# Optimal frequency and least damping of second sound

## Statement

Let a gray Debye phonon gas have normal scattering time $\tau_N$ and resistive scattering time $\tau_R$. Take a plane temperature wave of real wave number, with amplitude decay rate $\Gamma$ and angular frequency $\omega$. Its damping per cycle is $\Lambda=2\pi\Gamma/\omega$, the natural logarithm of the amplitude ratio over one period.

**General statement.** In the limit $\tau_N/\tau_R\to0$, with $\omega\sqrt{\tau_N\tau_R}$ kept in a fixed interval of positive numbers around $\sqrt5/2$,

$$\Gamma=\frac{1}{2\tau_R}+\frac{2}{5}\,\omega^2\tau_N ,\qquad
\omega_0=\sqrt{\frac{5}{4\tau_N\tau_R}},\qquad
\Lambda_0=4\pi\sqrt{\frac{\tau_N}{5\tau_R}}$$

to leading order, where $\omega_0$ is the frequency of least damping per cycle and $\Lambda_0$ the least damping.

**Two-mode model.** Keep two modes, energy and heat flux, and let the anisotropic stress follow the flux with relaxation time $\tau$, where $1/\tau=1/\tau_N+1/\tau_R$. The model has a closed solution at any ratio $\tau_N/\tau_R$:

- A free wave is damped least per cycle when its natural frequency $\Omega=\sqrt{\Gamma^2+\omega^2}$ equals $\Omega_*=\sqrt{5/(4\tau\tau_R)}$. There $\Gamma=1/\tau_R$.
- A wave driven at a real frequency $\omega$ loses least per wavelength at $\omega=\Omega_*$.
- In both cases the least damping is set by one number, $\zeta=2\sqrt{\tau/(5\tau_R)}$.

Two modes are the smallest number that can show the effect: a single mode with a real coefficient has a real eigenvalue and does not oscillate.

## Premises and conventions

All phonons have the same speed $v$, linear isotropic dispersion and the same two scattering times. Deviations from equilibrium are small, so the equations are linear. The wave runs along $x$, and $\mu$ is the cosine of the angle between a phonon's velocity and $x$.

Let $e(x,\mu,t)$ be the deviation of the energy density, summed over phonon frequencies and normalised so that its average over directions is the deviation $a_0$ of the total energy density. Define

$$a_l=\frac12\int_{-1}^{1}P_l(\mu)\,e\,d\mu ,$$

with Legendre polynomials $P_l$. The temperature deviation is $a_0$ divided by the heat capacity per volume, and the heat flux is $v a_1$.

Normal scattering conserves energy and crystal momentum and relaxes $e$ to a drifting equilibrium, whose linear form is $a_0+3\mu a_1$. Resistive scattering conserves energy and relaxes $e$ to $a_0$. Hence

$$\partial_t e+v\mu\,\partial_x e=-\frac{e-a_0-3\mu a_1}{\tau_N}-\frac{e-a_0}{\tau_R}.$$

Free waves vary as $e^{ikx+st}$ with real $k>0$ and $s=-\Gamma\pm i\omega$. Driven waves vary as $e^{i(kx-\omega t)}$ with real $\omega>0$ and complex $k$.

## The two-mode model

Multiply the kinetic equation by $P_0$, $P_1$ and $P_2$ and average over directions. For spatial variation $e^{ikx}$,

$$\dot a_0=-ikv\,a_1,$$
$$\dot a_1=-ikv\left(\tfrac13a_0+\tfrac23a_2\right)-\frac{a_1}{\tau_R},$$
$$\dot a_2=-ikv\left(\tfrac25a_1+\tfrac35a_3\right)-\frac{a_2}{\tau}.$$

The model is defined by setting $a_3=0$ and $\dot a_2=0$. The third equation then gives $a_2=-\tfrac25\,ikv\tau\,a_1$, and the second becomes

$$\dot a_1=-\tfrac13ikv\,a_0-\left(\frac1{\tau_R}+\frac{4}{15}k^2v^2\tau\right)a_1 .$$

With $\Omega=kv/\sqrt3$ and the scaled flux $w=i\sqrt3\,a_1$, the two modes obey a real matrix equation:

$$\frac{d}{dt}\begin{pmatrix}a_0\\ w\end{pmatrix}=
\begin{pmatrix}0&-\Omega\\ \Omega&-2\Gamma\end{pmatrix}
\begin{pmatrix}a_0\\ w\end{pmatrix},\qquad
\Gamma=\frac1{2\tau_R}+\frac25\,\Omega^2\tau .$$

The characteristic equation is $s^2+2\Gamma s+\Omega^2=0$. For $\Gamma<\Omega$ its roots are

$$s=-\Gamma\pm i\omega,\qquad \omega=\sqrt{\Omega^2-\Gamma^2}.$$

So $\Gamma$ is the amplitude decay rate and $\Omega$ the natural frequency. The first term of $\Gamma$ is the loss of momentum to resistive scattering. The second is the viscous loss through the anisotropic stress.

## Proof of the optimum for a free wave

Write $y=\Omega/\Omega_*$. The definition of $\Omega_*$ makes the two terms of $\Gamma$ equal at $y=1$, so

$$\Gamma=\frac{1+y^2}{2\tau_R},\qquad
\frac{\Gamma}{\Omega}=\frac{\zeta}{2}\left(y+\frac1y\right),\qquad
\zeta=\frac1{\Omega_*\tau_R}=2\sqrt{\frac{\tau}{5\tau_R}} .$$

Since $y+1/y-2=(y-1)^2/y\ge0$, the ratio $\Gamma/\Omega$ has its least value $\zeta$ at $y=1$. Because $\tau<\tau_R$, $\zeta^2<4/5$, and the wave at $y=1$ oscillates.

The damping per cycle is

$$\Lambda=2\pi\frac{\Gamma}{\omega}=\frac{2\pi\,(\Gamma/\Omega)}{\sqrt{1-(\Gamma/\Omega)^2}} ,$$

which increases with $\Gamma/\Omega$ between 0 and 1. It therefore has its minimum at the same point:

$$\Omega=\Omega_*,\qquad \Gamma_*=\frac1{\tau_R},\qquad
\Lambda_*=\frac{2\pi\zeta}{\sqrt{1-\zeta^2}} .$$

Two consequences follow.

**Symmetry.** $\Lambda$ does not change when $y$ is replaced by $1/y$. Halving and doubling the wave number away from the optimum cost the same damping per cycle, and each raises $\Gamma/\Omega$ by the factor 5/4.

**Window of oscillation.** The condition $\Gamma<\Omega$ holds in this model between

$$\Omega_\pm=\Omega_*\,\frac{1\pm\sqrt{1-\zeta^2}}{\zeta} .$$

The product of the edges is $\Omega_*^2$, so the optimum is their geometric mean.

Why does the damping per cycle have a minimum at $\Omega_*$? The plot shows $\Lambda$ in the two-mode model with its resistive part $\pi/(\omega\tau_R)$ and its viscous part $\tfrac45\pi\Omega^2\tau/\omega$, for assumed times $\tau_N=$ 1 ns and $\tau_R=$ 100 ns. Over the range shown, the resistive part falls with $\Omega$ and the viscous part rises; they cross at $\Omega_*$, where their sum is least.

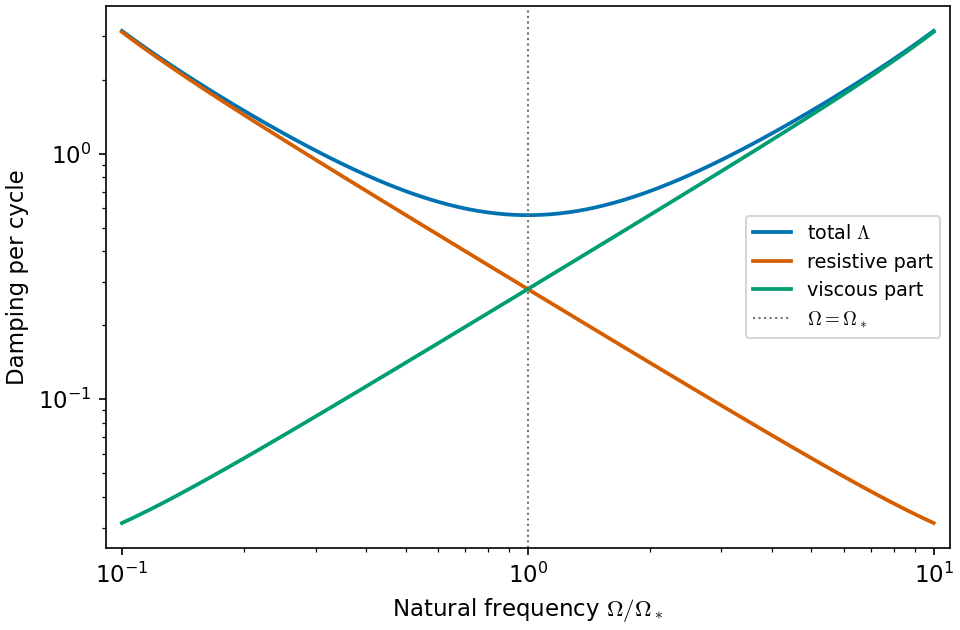

## The optimum in a thermal grating

Let the initial state be a temperature grating with period $2\pi/k$ and no heat flux: $a_0(0)=A$, $w(0)=0$. The solution is

$$a_0(t)=A\,e^{-\Gamma t}\left(\cos\omega t+\frac{\Gamma}{\omega}\sin\omega t\right),\qquad
\dot a_0=-A\,\frac{\Omega^2}{\omega}\,e^{-\Gamma t}\sin\omega t .$$

The extrema lie at $t=n\pi/\omega$ with $n=0,1,2,\dots$, and there $a_0=(-1)^nA\,e^{-n\Lambda/2}$. At $n=1$ the grating is inverted: hot and cold stripes have changed places. The inverted fraction $e^{-\Lambda/2}$ is greatest where $\Lambda$ is least, which gives the optimal grating period

$$d_*=\frac{2\pi v}{\sqrt3\,\Omega_*}=\frac{4\pi v}{\sqrt{15}}\sqrt{\tau\tau_R}.$$

## Proof of the optimum for a driven wave

Put $s=-i\omega$ into the characteristic equation, with $\Omega^2=k^2v^2/3$, and solve for $k^2$:

$$k^2=\frac{3\omega^2}{v^2}\;\frac{1+i/(\omega\tau_R)}{1-\tfrac45\,i\omega\tau} .$$

Take the root with positive real part. The amplitude falls along $x$ as $e^{-x\,\mathrm{Im}\,k}$, and the loss per wavelength is $2\pi\,\mathrm{Im}\,k/\mathrm{Re}\,k=2\pi\tan\theta$, where $\theta$ is the phase of $k$. With $y=\omega/\Omega_*$,

$$2\theta=\arctan\frac{\zeta}{y}+\arctan(\zeta y),\qquad
\frac{d(2\theta)}{dy}=\frac{\zeta(1-\zeta^2)(y^2-1)}{(y^2+\zeta^2)(1+\zeta^2y^2)} .$$

The derivative is negative for $y<1$ and positive for $y>1$, so the minimum lies at $\omega=\Omega_*$. There $\tan\theta=\zeta$, and the least loss per wavelength is

$$2\pi\zeta=4\pi\sqrt{\frac{\tau}{5\tau_R}} .$$

These two expressions have the form of the general statement, with $\tau$ in place of $\tau_N$. At the optimum the fraction in $k^2$ has modulus 1, so $|k|=\sqrt3\,\Omega_*/v$, and the decay length is

$$\frac1{\mathrm{Im}\,k}=\frac{v}{\sqrt3\,\Omega_*}\,\frac{\sqrt{1+\zeta^2}}{\zeta} .$$

## Numbers for a model crystal

The case is a gray model crystal with $\tau_N\ll\tau_R$. Its speed $v=$ 5000 m/s and its times $\tau_N=$ 1 ns and $\tau_R=$ 100 ns are assumed, and the results below are those of the model.

The stress relaxes with $\tau=$ 0.990 ns, and $\zeta=$ 0.0890. The optimum of the free wave has

- natural frequency $\Omega_*=$ 1.1236 × 10⁸ s$^{-1}$,
- decay rate $\Gamma_*=$ 1.00 × 10⁷ s$^{-1}$,
- oscillation period $2\pi/\omega_*=$ 56.1 ns,
- grating period $d_*=$ 0.161 mm,
- inverted fraction $e^{-\Lambda_*/2}=$ 0.755.

A wave driven at $\Omega_*$ has a decay length of 0.290 mm.

The table follows the free wave through the optimum. The last column is the general decay law evaluated at the same wave number with $\omega=\Omega$, that is $2\pi\left[1/(2\Omega\tau_R)+\tfrac25\Omega\tau_N\right]$.

| $\Omega/\Omega_*$ | Grating period (mm) | $\Gamma$ (s$^{-1}$) | $\Lambda$, two modes | $\Lambda$, general law |
|---|---|---|---|---|
| 1/4 | 0.646 | 5.31 × 10⁶ | 1.210 | 1.189 |
| 1/2 | 0.323 | 6.25 × 10⁶ | 0.7034 | 0.7004 |
| 1 | 0.161 | 1.00 × 10⁷ | 0.5614 | 0.5620 |
| 2 | 0.0807 | 2.50 × 10⁷ | 0.7034 | 0.7046 |
| 4 | 0.0404 | 8.50 × 10⁷ | 1.210 | 1.199 |

## Comparison with the general statement

At its optimum the two-mode wave oscillates at $\omega_*=\sqrt{\Omega_*^2-\Gamma_*^2}$. Inserting $1/\tau=1/\tau_N+1/\tau_R$ gives

$$\omega_*^2=\frac{5}{4\tau_N\tau_R}+\frac{1}{4\tau_R^2}
=\omega_0^2\left(1+\frac{\tau_N}{5\tau_R}\right).$$

Since $\Lambda_*=2\pi/(\omega_*\tau_R)$ and $\Lambda_0=2\pi/(\omega_0\tau_R)$,

$$\frac{\Lambda_*}{\Lambda_0}=\frac{\omega_0}{\omega_*}=\left(1+\frac{\tau_N}{5\tau_R}\right)^{-1/2}.$$

Both ratios tend to 1 as $\tau_N/\tau_R\to0$. For the model crystal:

| Quantity | Two modes | General statement |
|---|---|---|
| Optimal $\omega$ (s$^{-1}$) | 1.1192 × 10⁸ | 1.1180 × 10⁸ |
| Least $\Lambda$ | 0.56142 | 0.56199 |

The optimal frequencies differ by 0.10 %.

## Proof of the general statement for the whole gas

It remains to show that the moments dropped from the two-mode model do not alter the leading order. Measure time in units of $\tau_N$ and set

$$\delta=\sqrt{\tau_N/\tau_R},\quad S=s\tau_N=\delta\sigma,\quad
Q=kv\tau_N=\sqrt3\,\delta x,\quad p=1+\delta^2+S ,$$

so that $x=\Omega\sqrt{\tau_N\tau_R}$. The kinetic equation gives

$$e=\frac{(1+\delta^2)a_0+3\mu a_1}{p+iQ\mu} .$$

Energy conservation requires $a_1=iSa_0/Q$. Averaging $e$ over directions must return $a_0$, and therefore

$$1=\int_0^1\frac{(1+\delta^2)p+3S\mu^2}{p^2+Q^2\mu^2}\,d\mu .$$

Multiplied by $p$ and rearranged, this dispersion relation reads

$$D\equiv S+\left[(1+\delta^2)Q^2-3Sp\right]\int_0^1\frac{\mu^2\,d\mu}{p^2+Q^2\mu^2}=0 .$$

It contains all moments. Expansion in $\delta$ at fixed $\sigma$ and $x$ gives

$$\frac{D}{\delta^2}=\sigma^2+x^2+\delta\,\sigma\left(1-\sigma^2-\tfrac15x^2\right)+O(\delta^2).$$

At $\delta=0$ the roots are $\sigma=\pm ix$, and they are simple for $x>0$. By the implicit function theorem the root near $ix$ is analytic in $\delta$ and $x$. Its first-order term $\sigma_1$ obeys $2ix\,\sigma_1+ix\left(1+\tfrac45x^2\right)=0$, so

$$\sigma=ix-\delta\left(\tfrac12+\tfrac25x^2\right)+O(\delta^2).$$

The relation $D=0$ is unchanged when $\delta$ and $\sigma$ both change sign, and its roots come in complex conjugate pairs. Hence $\mathrm{Re}\,\sigma$ is odd in $\delta$ and $\mathrm{Im}\,\sigma$ is even. With $\Gamma\tau_N=-\delta\,\mathrm{Re}\,\sigma$ and $\omega\tau_N=\delta\,\mathrm{Im}\,\sigma$,

$$\omega=\Omega\,[1+O(\delta^2)],\qquad
\Gamma=\left(\frac1{2\tau_R}+\frac25\,\omega^2\tau_N\right)[1+O(\delta^2)],$$

which is the general decay law. The damping per cycle is

$$\Lambda=2\pi\delta\left[\frac1{2x}+\frac{2x}5+O(\delta^2)\right],$$

uniformly on any closed interval of positive $x$. The leading bracket has derivative $-1/(2x^2)+2/5$ and positive second derivative $1/x^3$. Its minimum lies at $x=\sqrt5/2$ with value $2/\sqrt5$. The analytic correction moves the minimum by $O(\delta^2)$, so for the whole gas

$$\omega_{\rm opt}=\sqrt{\frac5{4\tau_N\tau_R}}\left[1+O\!\left(\frac{\tau_N}{\tau_R}\right)\right],\qquad
\Lambda_{\rm min}=4\pi\sqrt{\frac{\tau_N}{5\tau_R}}\left[1+O\!\left(\frac{\tau_N}{\tau_R}\right)\right].$$

To leading order, the two-mode model and the whole gas thus share the same optimum and the same least damping.